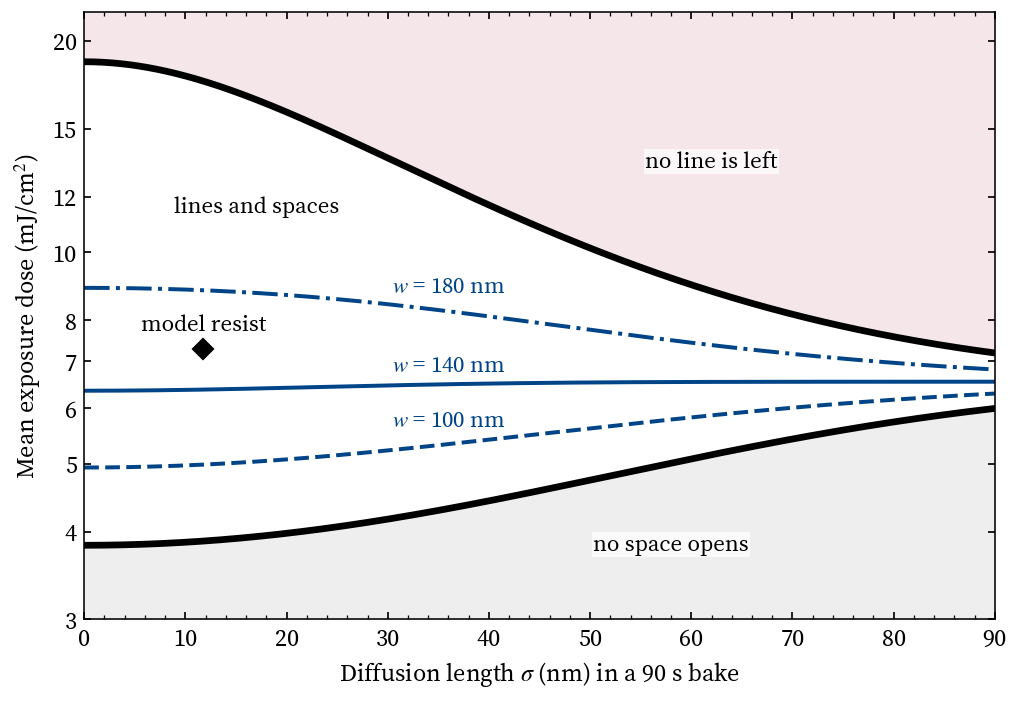

**Prediction: halve the pitch from 280 nm to 140 nm, and keep the resist, the bake and the modulation of the aerial image as they are. The whole pattern of curves should then shrink to half its width along the $\sigma$ axis, without moving up or down. The acid diffusivity that the process can tolerate should fall by a factor of four.**

The map above is calculated for a model chemically amplified resist exposed at 248 nm to equal lines and spaces. The image is a cosine with modulation 0.66, and $w$ is the width of the cleared space. A point counts as cleared if the resist there dissolves fast enough to remove the 300 nm film in 30 s. With the bake fixed, that criterion amounts to a single acid level.

**Why the map should rescale**

Diffusion during the bake multiplies the $n$th harmonic of the acid pattern by

$$\exp\left(-2\pi^2 n^2\sigma^2/p^2\right),$$

where $p$ is the pitch. The diffusion length therefore enters only as $\sigma/p$, and the space width only as $w/p$. The acid level needed for clearing contains neither. Each point drawn at $(\sigma, \text{dose})$ must reappear at $(\sigma/2, \text{dose})$, and the blue curves take the labels 50, 70 and 90 nm.

On the same 0–90 nm axis, everything now drawn would fit to the left of 45 nm. Further right, the curves would go on closing towards the dose at which the solid blue curve levels off. By $\sigma = 70$ nm the first harmonic would retain only $\exp(-2\pi^2/4) \approx 0.007$ of its amplitude. The two black boundaries would then be about 1% apart in dose, and at this line thickness their strokes would overlap.

**Where the marker ends up**

The diamond keeps its coordinates, since neither the diffusion length of the resist nor the dose has changed. The curves around it have moved. To find its new surroundings, stay at the height of the diamond in the present figure and go right to twice its $\sigma$.

That point lies a little less than halfway, on the logarithmic scale, from the solid to the dash-dotted curve, much as the diamond does now. In the new map these curves stand for 70 and 90 nm, so the space should be just under 80 nm wide. The space would keep nearly the same share of the pitch, with no correction of the dose. What shrinks is the margin: compare the vertical distance between the black curves at the two positions.

**Estimating the largest tolerable diffusivity**

Suppose the pattern must survive over at least a factor of two in dose, from the first opening of a space to the loss of the last line. On a logarithmic axis, a factor of two is a fixed length:

1. Mark the distance between the ticks at 5 and 10 mJ/cm² on a strip of paper.
2. Slide the strip to the right, keeping it vertical, until it just fits between the black curves. Call that diffusion length $\sigma_2$.
3. For the 140 nm pitch, the limit is $\sigma_2/2$.

With $\sigma = \sqrt{2Dt}$ and a bake time $t = 90$ s, the largest acid diffusivity is

$$D_{\max} = \frac{(\sigma_2/2)^2}{2t} = \frac{\sigma_2^2}{720\ \text{s}}.$$

Your reading should give a value close to 4 nm²/s. At the present pitch, the same $\sigma_2$ allows four times as much, about 16 nm²/s. The model resist has $D = 0.77$ nm²/s, so its reserve would drop from a factor of about twenty to about five.

This is a limit for survival. A tolerance on the space width would be stricter, and the same strip method works for it between two blue curves, with the strip cut to the dose range required.

**How to test the prediction**

The left edge of the map separates an optical change from a chemical one. At $\sigma = 0$ there is no blur, and the ratio of the upper to the lower black boundary is

$$R = \frac{1+M}{1-M},$$

where $M$ is the modulation of the image. Read both boundaries there, and $M = (R-1)/(R+1)$ should return the 0.66 that went into the calculation.

Holding $M$ fixed is the demanding part of the prediction, because a projection lens generally transmits less modulation at a finer pitch unless the illumination is adapted. If $M$ falls, the left edge itself narrows, and the limit on $D$ drops below the estimate above. If $M$ is held, the left edge stays put and only the rate of closure with $\sigma$ changes.

A series of resists differing only in acid diffusivity, exposed at both pitches with matched modulation, would provide the test. Plotted against $\sigma/p$, the boundary doses from the two pitches should fall on the same pair of curves. A mismatch would point to something outside this model, such as lateral development or the collapse of narrow lines, which bring in lengths that don't scale with the pitch.

The calculation behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
